Appendix A. Optimum guide length for four-wave-mixing conversion

A.1 Model and statement of the result

A pump of angular frequency ω_p and a signal of angular frequency ω_s = ω_p + Ω, both continuous waves, enter a uniform guide at z = 0 with powers P and S. The Kerr nonlinearity generates an idler at ω_i = 2ω_p − ω_s = ω_p − Ω. No idler is launched. The conversion efficiency η is the idler power at the output, z = L, divided by the signal power S at the input. All powers are those inside the guide.

The waves travel forward in one mode with one polarization. The field is proportional to the real part of A exp[i(β_p z − ω_p t)], where β_p is the propagation constant at the pump frequency and the envelope A is normalized so that |A|² is the power. Let τ = t − z/v_g be the time in a frame moving at the group velocity v_g of the pump. The slowly varying envelope is taken to obey

∂A/∂z = −(α/2)A − i(β₂/2) ∂²A/∂τ² + iγ|A|²A.   (A1)

Here α > 0 is the attenuation coefficient for power, so a loss of D decibels per unit length corresponds to α = D ln(10)/10. The coefficient β₂ is the second derivative of the propagation constant with respect to angular frequency. The real constant γ > 0 is the phase shift per unit length and unit power that a single wave imposes on itself. The linear phase mismatch is Δβ = β_s + β_i − 2β_p = β₂Ω², and phase matching means Δβ = 0 unless stated otherwise. The overall phase and the origin of τ are chosen to make both input amplitudes real and positive.

Define the effective length and the nonlinear phase of the pump by

L_eff = [1 − exp(−αL)]/α,   Φ = γP L_eff.   (A2)

For a weak, undepleted pump and phase matching, the result to be derived is

η = (γP L_eff)² exp(−αL),   (A3)

which at fixed P is greatest at

L_opt = (ln 3)/α,   with   η_max = (4/27)(γP/α)².   (A4)

A.2 First derivation: coupled amplitudes

The first route follows each frequency component along the guide. Write

A = A_p + ε,   ε = [A_s exp(−iΩτ) + A_i exp(iΩτ)] exp(iΔβz/2),   (A5)

where the three amplitudes depend on z. The factor exp(iΔβz/2) absorbs the dispersive term of (A1) for both sidebands. For S ≪ P the Kerr term is expanded to first order in ε:

|A|²A ≈ |A_p|²A_p + 2|A_p|²ε + A_p²ε*,

with the star denoting complex conjugation. Conjugation interchanges exp(−iΩτ) and exp(iΩτ), so the last term couples signal and idler. Collecting equal frequencies gives

dA_p/dz = −(α/2)A_p + iγ|A_p|²A_p,
dA_s/dz = −(α/2)A_s + 2iγ|A_p|²A_s + iγA_p²A_i* exp(−iΔβz),
dA_i/dz = −(α/2)A_i + 2iγ|A_p|²A_i + iγA_p²A_s* exp(−iΔβz).   (A6)

The pump equation contains neither sideband, which is the meaning of an undepleted pump.

For a weak pump, solve (A6) in powers of γ. At zeroth order the waves are attenuated independently: A_p = √P exp(−αz/2), A_s = √S exp(−αz/2) and A_i = 0. The idler is therefore of first order, and its cross-phase term 2iγ|A_p|²A_i is of second order. The first-order idler equation is

dA_i/dz + (α/2)A_i = iγP√S exp(−3αz/2 − iΔβz).   (A7)

Multiplication by exp(αz/2) turns the left side into the derivative of A_i exp(αz/2) and the right side into iγP√S exp[−(α + iΔβ)z]. Integrating from 0 to L with A_i(0) = 0 gives

A_i(L) = iγP√S exp(−αL/2) {1 − exp[−(α + iΔβ)L]}/(α + iΔβ).   (A8)

Let T = exp(−αL) be the linear power transmission. Since |1 − T exp(−iΔβL)|² = (1 − T)² + 4T sin²(ΔβL/2), the efficiency |A_i(L)|²/S is

η = (γP)² T [(1 − T)² + 4T sin²(ΔβL/2)]/(α² + Δβ²).   (A9)

At Δβ = 0 this becomes (γP)²T(1 − T)²/α², which is (A3).

The optimum follows from the logarithmic derivative of (A3):

d(ln η)/dL = 2αT/(1 − T) − α = α(3T − 1)/(1 − T).   (A10)

The term 2αT/(1 − T) is the fractional growth of L_eff², and the term −α is the attenuation. The derivative is positive for T > 1/3 and negative for T < 1/3, so the global maximum lies at T = 1/3, that is, at L = (ln 3)/α. There L_eff = 2/(3α), and η = (4/9)(1/3)(γP/α)², which completes (A4).

A.3 Second derivation: self-phase modulation of the beat

The second route solves for the whole waveform in time and finds its spectrum afterwards. For Ω ≠ 0, phase matching in (A1) means β₂ = 0. The equation then has no time derivative, and each value of τ evolves independently.

Multiply (A1) by A* and add the complex conjugate. The Kerr term cancels because γ is real, leaving ∂|A|²/∂z = −α|A|². Hence |A(z,τ)|² = |A(0,τ)|² exp(−αz). With this power inserted, (A1) is a linear equation with a known coefficient,

∂A/∂z = [−α/2 + iγ|A(0,τ)|² exp(−αz)]A,

and its solution is

A(L,τ) = A(0,τ) exp(−αL/2) exp[iγL_eff|A(0,τ)|²].   (A11)

The guide thus attenuates the waveform and gives it a phase proportional to the instantaneous input power.

With θ = Ωτ, the input is A(0,τ) = √P + √S exp(−iθ), and its power is P + S + 2√(PS) cos θ. The constant part contributes a common phase. The beat contributes a sinusoidal phase modulation of depth

x = 2γL_eff√(PS).

The Jacobi–Anger expansion, valid for real x and θ, is

exp(ix cos θ) = Σ iⁿ J_n(x) exp(inθ),

where J_n is the Bessel function of the first kind and the sum runs over all integers n. In the product with A(0,τ), the coefficient of exp(inθ) receives term n of the sum from the pump and term n + 1 from the signal. Apart from the common phase, that coefficient is

exp(−αL/2) iⁿ [√P J_n(x) + i√S J_(n+1)(x)].

The two contributions are in quadrature, so their powers add. The line at frequency ω_p − nΩ carries the power

P_n = exp(−αL) [P J_n(x)² + S J_(n+1)(x)²].   (A12)

The pump is n = 0, the signal n = −1 and the idler n = 1. Because Σ J_n(x)² = 1, the lines together carry (P + S) exp(−αL), as the power equation requires. The efficiency is

η = exp(−αL) [(P/S) J₁(x)² + J₂(x)²].   (A13)

Now take S ≤ P and x ≪ 1. The series J₁ = x/2 − x³/16 + … and J₂ = x²/8 − …, together with x²/4 = Φ²S/P, give

η = Φ² exp(−αL) {1 − (x²/4)[1 − S/(4P)] + O(x⁴)}.   (A14)

The leading term is (A3).

Its maximum can be found without differentiation. As L runs from zero to infinity, the transmission T = exp(−αL) takes each value between 1 and 0 once, and the leading term equals (γP/α)²T(1 − T)². Multiplying out both sides verifies the identity

4/27 − T(1 − T)² = (T − 1/3)²(4/3 − T).   (A15)

For 0 < T < 1 the last factor is positive, so the right side is positive except at T = 1/3, where it vanishes. Therefore η ≤ (4/27)(γP/α)², with equality at L = (ln 3)/α. This is (A4) again.

A.4 What each route assumes

Shared premises. Both routes start from (A1), and so assume one forward mode, a single pass through a uniform guide, a loss independent of power, and an instantaneous Kerr response with the same γ for all the waves. Both vary L at fixed launched power and refer the idler to the input signal. The existence of the optimum depends on this last convention: the idler power divided by the attenuated signal power S exp(−αL) is Φ², which rises monotonically toward (γP/α)².

Premises of the first route. It assumes S ≪ P in linearizing the Kerr term and Φ ≪ 1 in stopping at first order in γ. Since L_eff < 1/α, the condition γP/α ≪ 1 secures the weak-pump premise at every length. Phase matching, equal losses and a real γ are not needed for the integration, and each can be relaxed in turn.

First, keep the mismatch. By (A8), the ratio G of the efficiency to its phase-matched value is |⟨exp(−iΔβz)⟩|², where the average is over 0 ≤ z ≤ L with normalized weight proportional to exp(−αz). Equivalently, G is the average of cos[Δβ(z − z′)] over two independent positions z and z′. The inequalities 1 − y²/2 ≤ cos y ≤ 1 then give

1 − Δβ²σ² ≤ G ≤ 1,   σ² = 1/α² − L²T/(1 − T)²,   (A16)

where σ² is the variance of z. At the optimum length, σ² = [1 − (3/4)(ln 3)²]/α². The mismatch therefore lowers the first-order efficiency there by a fraction no greater than 0.0948(Δβ/α)².

Second, give the three waves separate positive losses α_p, α_s and α_i. The source in (A7) then decays as exp[−(α_p + α_s/2)z], and the integrating factor is exp(α_i z/2). With κ = α_p + (α_s − α_i)/2, taken to be nonzero, the same steps at Δβ = 0 give

η = (γP/κ)² [1 − exp(−κL)]² exp(−α_i L),
L_opt = (1/κ) ln[(2α_p + α_s)/α_i].   (A17)

The 3 in ln 3 is thus the ratio of the decay rate of the source, a product of three fields, to that of the single idler field.

Third, represent two-photon absorption by replacing γ with γ(1 + ir), where r > 0. The amplitude (A8) is multiplied by 1 + ir, so the first-order efficiency is multiplied by 1 + r² and L_opt is unchanged. The pump power p now obeys dp/dz = −αp − 2rγp², whose solution at the output is PT/(1 + 2rΦ). The added fractional loss of pump power is less than 2rΦ, so the weak-pump premise must include 2rΦ ≪ 1.

Premises of the second route. It needs a real γ, and it needs zero dispersion and the same α and γ across all the lines in (A12), since it treats the waveform as a whole. In return, (A13) holds for any P and S within the model. Its reduction to (A3) uses S ≤ P and x ≪ 1, and the latter holds at every length if 2γ√(PS)/α ≪ 1. The undepleted pump is here a consequence: (A12) gives P₀ = PT{1 − (x²/2)[1 − S/(2P)] + O(x⁴)}. No separate condition on Φ arises, because x tends to zero with S at any pump power.

Agreement at finite Φ. The absence of that condition can be checked against (A6). Put φ(z) = γP[1 − exp(−αz)]/α, so that φ(L) = Φ and A_p = √P exp(−αz/2 + iφ). Writing each sideband amplitude as B exp(−αz/2 + iφ) gives

dB_s/dφ = i[B_s + B_i* exp(−iΔβz)],
dB_i/dφ = i[B_i + B_s* exp(−iΔβz)].   (A18)

At Δβ = 0 the sum B_i + B_s* has zero derivative and keeps its initial value √S. Hence B_i = iφ√S, and (A3) follows for any Φ.

Phase matching may instead be defined to include the Kerr phases, by prescribing a local mismatch −2γP exp(−αz). The product Δβz in (A18) is then replaced by the accumulated mismatch −2φ. The solution is B_s = √S exp(iφ) cosh φ and B_i = i√S exp(iφ) sinh φ, so that η = T sinh²Φ. This exceeds (A3) by the factor (sinh Φ/Φ)² = 1 + Φ²/3 + O(Φ⁴). The two definitions of phase matching therefore give the same result for a weak pump.

A.5 The premises in a model silicon wire

Take a wire with a loss of 2 dB/cm, a pump of 1 mW at a vacuum wavelength of 1550 nm, and a signal of 0.01 mW. Assume γ = 200 W⁻¹ m⁻¹; the efficiencies and corrections below are those of this model. The attenuation coefficient is α = 0.461 cm⁻¹, and (A4) gives

L_opt = 2.39 cm,   η_max = 2.79 × 10⁻⁶, or -55.5 dB.

At this length L_eff = 1.45 cm and the idler power is 2.79 × 10⁻¹¹ W. The propagation loss over L_opt is 10 log₁₀3 = 4.77 dB, independent of α, γ and P.

Compared with Φ², the idler power referred to the attenuated signal, the efficiency η of (A3) is nearly the same in a short guide but falls ever further below it in a long one. The figure shows both against L for the phase-matched wire, with the loss fixed at 2 dB/cm, P = 1 mW and γ = 200 W⁻¹ m⁻¹. While Φ² rises toward (γP/α)² = 1.89 × 10⁻⁵, η peaks at L_opt = 2.39 cm and then approaches the long-guide limit (γP/α)² exp(−αL), in which added length only attenuates the idler.

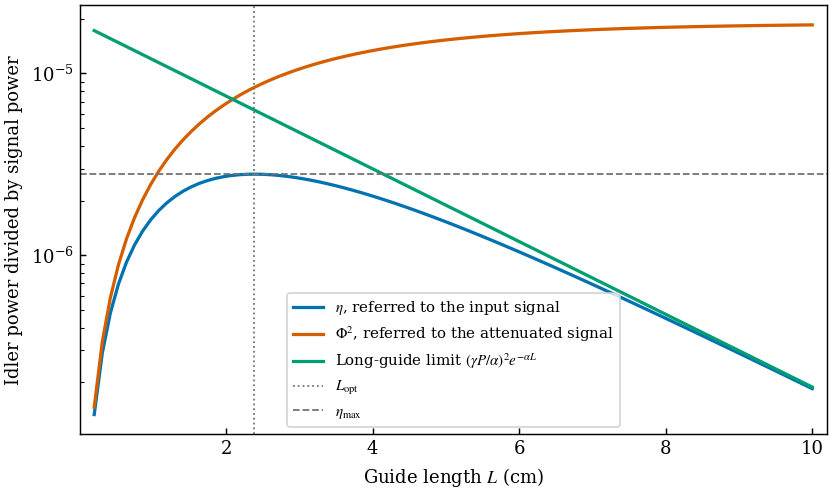

The expansion parameters of the two routes are Φ = 0.00290 and x = 5.79 × 10⁻⁴. By (A14), the finite signal power lowers η by a fraction 8.4 × 10⁻⁸. The two definitions of phase matching differ by a fraction Φ²/3 = 2.8 × 10⁻⁶. For an assumed β₂ = 1 ps²/m and a detuning Ω/(2π) = 0.5 THz, the mismatch is Δβ = 9.87 m⁻¹, and (A16) limits the resulting reduction of the first-order efficiency to 0.44 percent.

The pump photon energy is 0.800 eV. The band gap of silicon at 300 K, 1.12 eV (compiled value, Wing 2021), lies between this energy and twice this energy, so energy conservation allows two-photon absorption. With an assumed r = 0.1, the added loss of pump power over L_opt is bounded by 2rΦ = 0.058 percent. The factor 1 + r² raises the first-order efficiency by 1.0 percent and leaves the optimum length at 2.39 cm.